# Solubility switch before the gel point

A film of clusters that condense under exposure can become insoluble while every aggregate in it is still finite. If each cluster has $f$ condensable sites, if bonds form at random and without loops, and if the developer dissolves the film up to a weight-average aggregation number $N$, the switch lies at the conversion

$$p_N=\frac{N-1}{1+N(f-1)}\;<\;p_c=\frac{1}{f-1}.$$

Here $p$ is the fraction of sites that have reacted and $p_c$ is the gel point. This page derives both expressions, finds the aggregates present at the switch, and converts conversion into exposure dose.

## Premises and conventions

1. **Clusters.** The film holds $M$ identical clusters, with $M\to\infty$. Each has $f\ge 2$ equivalent sites. A site forms at most one bond, and a bond joins two sites on different clusters.
2. **Conversion.** Each site has reacted with probability $p$, independently of the other sites on its cluster. One bond uses up two reacted sites, so the film contains $fpM/2$ bonds.
3. **Random partners.** The partner of a reacted site is drawn at random from the reacted sites of the film.
4. **No loops.** Within a finite aggregate, exactly one path of bonds connects any two clusters. A finite aggregate is therefore a tree, and $x$ clusters are held together by $x-1$ bonds.
5. **Developer.** The film dissolves if $X_w\le N$ and remains if $X_w>N$, where $X_w$ is the weight-average aggregation number defined below. The number $N>1$ is fixed by the developer and the development conditions, and need not be an integer.

Sizes are counted in clusters, so a single unbonded cluster is an aggregate of size $x=1$. Let $n_x$ be the number of aggregates of size $x$. The two averages used here are

$$X_n=\frac{\sum_x x\,n_x}{\sum_x n_x},\qquad X_w=\frac{\sum_x x^2 n_x}{\sum_x x\,n_x}.$$

Because clusters are counted and not weighed, the mass of ligands lost during condensation does not enter either average.

Premise 5 concerns an average. It does not say that each aggregate larger than $N$ stays behind while each smaller one leaves. The film dissolves or remains as a whole, according to the value of $X_w$.

## Step 1: read the weight average as a random pick

Pick one cluster at random, each with the same chance. Aggregates of size $x$ together contain $x\,n_x$ clusters, so the picked cluster belongs to an aggregate of size $x$ with probability

$$w_x=\frac{x\,n_x}{\sum_y y\,n_y}.$$

The mean size of the aggregate found in this way is

$$\sum_x x\,w_x=\frac{\sum_x x^2 n_x}{\sum_y y\,n_y}=X_w .$$

The weight average is thus the expected size of the aggregate around a randomly picked cluster. Calculating it requires no prior knowledge of the size distribution.

## Step 2: count clusters generation by generation

Call the picked cluster the root, or generation 0. Clusters bonded directly to it form generation 1, their further neighbours form generation 2, and so on. Let $Z_g$ be the number of clusters in generation $g$.

The root has $f$ sites, each reacted with probability $p$. Each reacted site leads to one cluster, and hence

$$\langle Z_1\rangle=fp .$$

Now consider a cluster in generation 1 or later. It was reached through one of its sites, which is already used. By premise 3 that site was drawn at random from all reacted sites. By premise 2, knowing that one site has reacted says nothing about the others on the same cluster. The remaining $f-1$ sites are therefore still reacted with probability $p$ each, and

$$\langle Z_{g+1}\rangle=(f-1)p\,\langle Z_g\rangle,\qquad g\ge 1 .$$

The root has $f$ outward sites but later clusters have $f-1$. Repeated use of the relation gives

$$\langle Z_g\rangle=fp\,[(f-1)p]^{g-1},\qquad g\ge 1 .$$

By premise 4 no cluster is reached by two paths, so none is counted twice. The expected aggregate size is the sum over generations. All terms are non-negative, which permits the expectation to be taken term by term:

$$X_w=1+fp\sum_{g=1}^{\infty}[(f-1)p]^{g-1}.$$

The geometric series converges if $(f-1)p<1$, and then

$$X_w=1+\frac{fp}{1-(f-1)p}.$$

Over the common denominator, the numerator is $1-(f-1)p+fp=1+p$. Therefore

$$\boxed{X_w=\frac{1+p}{1-(f-1)p}},\qquad p<\frac{1}{f-1}.$$

## Step 3: locate the gel point

For $(f-1)p<1$ the expected aggregate size is finite. A random variable with a finite mean is finite with probability one, so the picked cluster belongs to a finite aggregate with probability one.

As $p$ approaches $1/(f-1)$ from below, the denominator goes to zero while the numerator stays positive. The weight average diverges, which defines

$$p_c=\frac{1}{f-1}.$$

For $f\ge 3$ and $p>p_c$, each cluster after the root has on average $(f-1)p>1$ successors. The numbers of successors are independent and identically distributed, so the theorem on Galton–Watson branching processes applies: with positive probability the tree never ends. The divergence thus marks the onset of an unbounded aggregate, the gel.

Beyond $p_c$ the boxed fraction is negative. It is then no longer the sum of the series, which diverges, and must not be used.

## Step 4: solve for the switch

Differentiating the boxed expression gives

$$\frac{dX_w}{dp}=\frac{[1-(f-1)p]+(f-1)(1+p)}{[1-(f-1)p]^2}=\frac{f}{[1-(f-1)p]^2}>0 .$$

So $X_w$ rises continuously and strictly from 1 at $p=0$ to infinity at $p_c$. For any $N>1$ it takes the value $N$ at one conversion between these limits. Set $X_w=N$ and multiply by the denominator:

$$1+p_N=N-N(f-1)p_N .$$

Collect the terms in $p_N$:

$$p_N\,[1+N(f-1)]=N-1 .$$

The bracket is positive, so division is allowed:

$$\boxed{p_N=\frac{N-1}{1+N(f-1)}}.$$

By premise 5 the film dissolves for $p\le p_N$ and remains for $p>p_N$.

## Step 5: measure the distance to the gel point

Subtract the two conversions:

$$p_c-p_N=\frac{1+N(f-1)-(N-1)(f-1)}{(f-1)[1+N(f-1)]}=\frac{f}{(f-1)[1+N(f-1)]}.$$

The right-hand side is positive for every finite $N$, which proves that the switch comes before the gel point. Dividing by $p_c$ gives the relative distance

$$1-\frac{p_N}{p_c}=\frac{f}{1+N(f-1)} .$$

Three consequences follow:

- **Limits in $N$.** For $N\to1$ the switch moves to $p=0$. For $N\to\infty$ it moves to the gel point.
- **Effect of the developer.** Differentiation gives $dp_N/dN=f/[1+N(f-1)]^2$. A developer that tolerates a larger average size switches later, and each further increase in $N$ shifts the switch by less.
- **Slope at the switch.** Substitution gives $1-(f-1)p_N=f/[1+N(f-1)]$. With the derivative from Step 4,

$$\left.\frac{dX_w}{dp}\right|_{p_N}=\frac{[1+N(f-1)]^2}{f}.$$

This slope is the reciprocal of $dp_N/dN$, as it must be for inverse functions.

## Step 6: find the aggregates present at the switch

The average $N$ does not tell us how the clusters are distributed over sizes. The same tree yields the full distribution.

Let $H(s)$ be the generating function for the size of a branch, meaning the part of the tree that begins with a cluster reached through a bond. The coefficient of $s^k$ is the probability that the branch contains $k$ clusters. Its first cluster contributes a factor $s$. Each of its $f-1$ remaining sites contributes 1 if unreacted, with probability $1-p$, or a further branch if reacted, with probability $p$. Hence

$$H(s)=s\,[1-p+pH(s)]^{f-1}.$$

The root has $f$ such sites, so the generating function of $w_x$ is

$$W(s)=\sum_{x\ge1}w_x s^x=s\,[1-p+pH(s)]^{f}.$$

Lagrange inversion applies to an equation $H=s\,\varphi(H)$ with $\varphi(0)\ne0$. For a power series $G$ and $n\ge1$ it states

$$[s^n]\,G(H(s))=\frac1n\,[u^{n-1}]\,G'(u)\,\varphi(u)^n ,$$

where $[s^n]$ denotes the coefficient of $s^n$. Here $\varphi(u)=(1-p+pu)^{f-1}$, and $\varphi(0)=(1-p)^{f-1}$ is nonzero for $p<1$. Choose $G(u)=(1-p+pu)^f$. The prefactor $s$ in $W$ means that $w_x$ is the coefficient with $n=x-1$. For $x\ge2$,

$$w_x=\frac{fp}{x-1}\,[u^{x-2}]\,(1-p+pu)^{(f-1)x}.$$

The exponent is the sum of $f-1$ from $G'$ and $(f-1)(x-1)$ from $\varphi^{x-1}$. The binomial theorem gives

$$w_x=\frac{f}{x-1}\binom{(f-1)x}{x-2}p^{x-1}(1-p)^{(f-2)x+2}.$$

Writing the binomial coefficient in factorials and regrouping them gives the equivalent form

$$\boxed{w_x=\frac{f}{(f-2)x+2}\binom{(f-1)x}{x-1}p^{x-1}(1-p)^{(f-2)x+2}}.$$

This form also covers $x=1$, where it reduces to $(1-p)^f$, the probability that none of the root's sites has reacted.

The exponents can be read from the tree. An aggregate of $x$ clusters has $x-1$ bonds. Going outward from the root, each bond is crossed once and contributes one factor $p$. The bonds occupy $2(x-1)$ of the $fx$ sites, leaving $(f-2)x+2$ unreacted sites, each with a factor $1-p$.

The generating functions also confirm Step 2. For $p<p_c$ branches are finite with probability one, so $H(1)=1$. Differentiation at $s=1$ gives

$$H'(1)=1+(f-1)pH'(1),\qquad W'(1)=1+fpH'(1).$$

Eliminating $H'(1)$ from these equations reproduces the boxed $X_w$, since $W'(1)=\sum_x x\,w_x$.

## Step 7: keep the number average apart

A tree of $x$ clusters has $x-1$ bonds, so below the gel point the number of aggregates equals the number of clusters minus the number of bonds, $M-fpM/2$. Therefore

$$X_n=\frac{1}{1-fp/2},\qquad p<p_c .$$

For $f\ge3$ this average stays finite up to the gel point, where it approaches

$$X_n\to\frac{1}{1-\dfrac{f}{2(f-1)}}=\frac{2(f-1)}{f-2}.$$

The choice of average thus changes the conclusion. If the developer were described by $X_n=N$ with $N$ larger than this limit, the condition would not be met at any conversion below $p_c$. The condition $X_w=N$ is met below $p_c$ for every finite $N>1$. When a value of $N$ is passed on, the kind of average belongs with it.

## Step 8: convert conversion into dose

The result so far uses only premises 1–5. Relating $p$ to the exposure dose $D$ requires two further premises:

6. The dose is uniform throughout the film. It activates each site independently, and a site remains inactive with probability $e^{-D/D_0}$, where $D_0$ is the activation dose.
7. After exposure all activated sites condense in random pairs, and inactive sites do not condense.

The conversion then equals the activated fraction:

$$p=1-e^{-D/D_0},\qquad D=D_0\ln\frac{1}{1-p}.$$

At the switch,

$$1-p_N=\frac{1+N(f-1)-(N-1)}{1+N(f-1)}=\frac{2+N(f-2)}{1+N(f-1)},$$

and so

$$D_N=D_0\ln\frac{1+N(f-1)}{2+N(f-2)} .$$

For $f\ge3$ the gel point corresponds to

$$D_c=D_0\ln\frac{f-1}{f-2}.$$

Dose increases strictly with conversion, so $p_N<p_c$ implies $D_N<D_c$.

The response to a small relative dose change follows from the chain rule. Since $dp/d\ln D=(D/D_0)(1-p)$, multiplication by the slope from Step 5 gives

$$S\equiv\left.\frac{dX_w}{d\ln D}\right|_{D_N}=\frac{[1+N(f-1)]\,[2+N(f-2)]}{f}\,\frac{D_N}{D_0}.$$

To first order, a relative dose change $\delta$ at the switch changes the weight average by $S\delta$.

## Illustration: four-functional titanium-oxo clusters in an alcohol developer

Consider a model film of titanium-oxo clusters, each with $f=$ 4 condensable sites. The alcohol developer is described by an assumed limit $N=$ 5 for the weight-average aggregation number. The activation dose is assumed to be $D_0=$ 50 mJ/cm². The results below belong to this model.

For these inputs the switch formula reads

$$p_N=\frac{5-1}{1+5\cdot3}=\frac14,\qquad p_c=\frac13 .$$

| Quantity | Value |
|---|---|
| Conversion at the switch, $p_N$ | 0.250 |
| Conversion at the gel point, $p_c$ | 0.333 |
| Ratio $p_N/p_c$ | 0.750 |
| Number average at the switch, $X_n$ | 2 |
| Fraction of clusters still unbonded, $w_1$ | 0.316 |
| Fraction of clusters in aggregates of size up to $N$ | 0.741 |
| Dose at the switch, $D_N$ | 14.4 mJ/cm² |
| Dose at the gel point, $D_c$ | 20.3 mJ/cm² |
| Dose response at the switch, $S$ | 13.8 |

The number average approaches 3 at the gel point, which is below the assumed $N$. A condition on $X_n$ with the same $N$ would therefore not be met before gelation, whereas the condition on $X_w$ is.

The weight average rises much faster with conversion than the number average, as the plot of both for $f=$ 4 shows. $X_w$ crosses the developer limit $N=$ 5 at $p_N=$ 0.250, where $X_n$ is only 2. $X_n$ stays below the limit over the whole plotted range, which ends just short of the gel point at $p_c=$ 0.333.

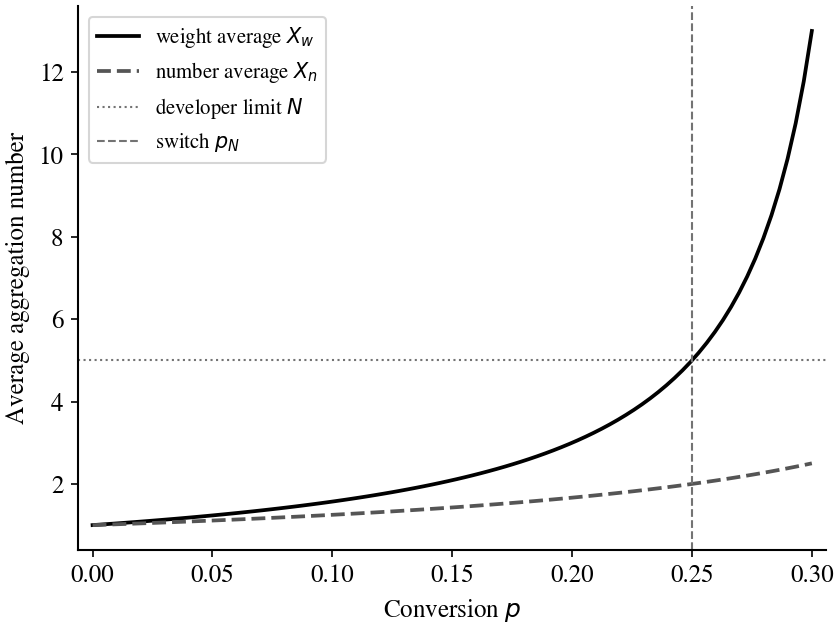

At the switch, a fraction 0.259 of the clusters sits in aggregates larger than $N$, yet all aggregates are finite with probability one. The model film stops dissolving once the dose exceeds 14.4 mJ/cm², which is 0.710 of the dose at which a gel first appears.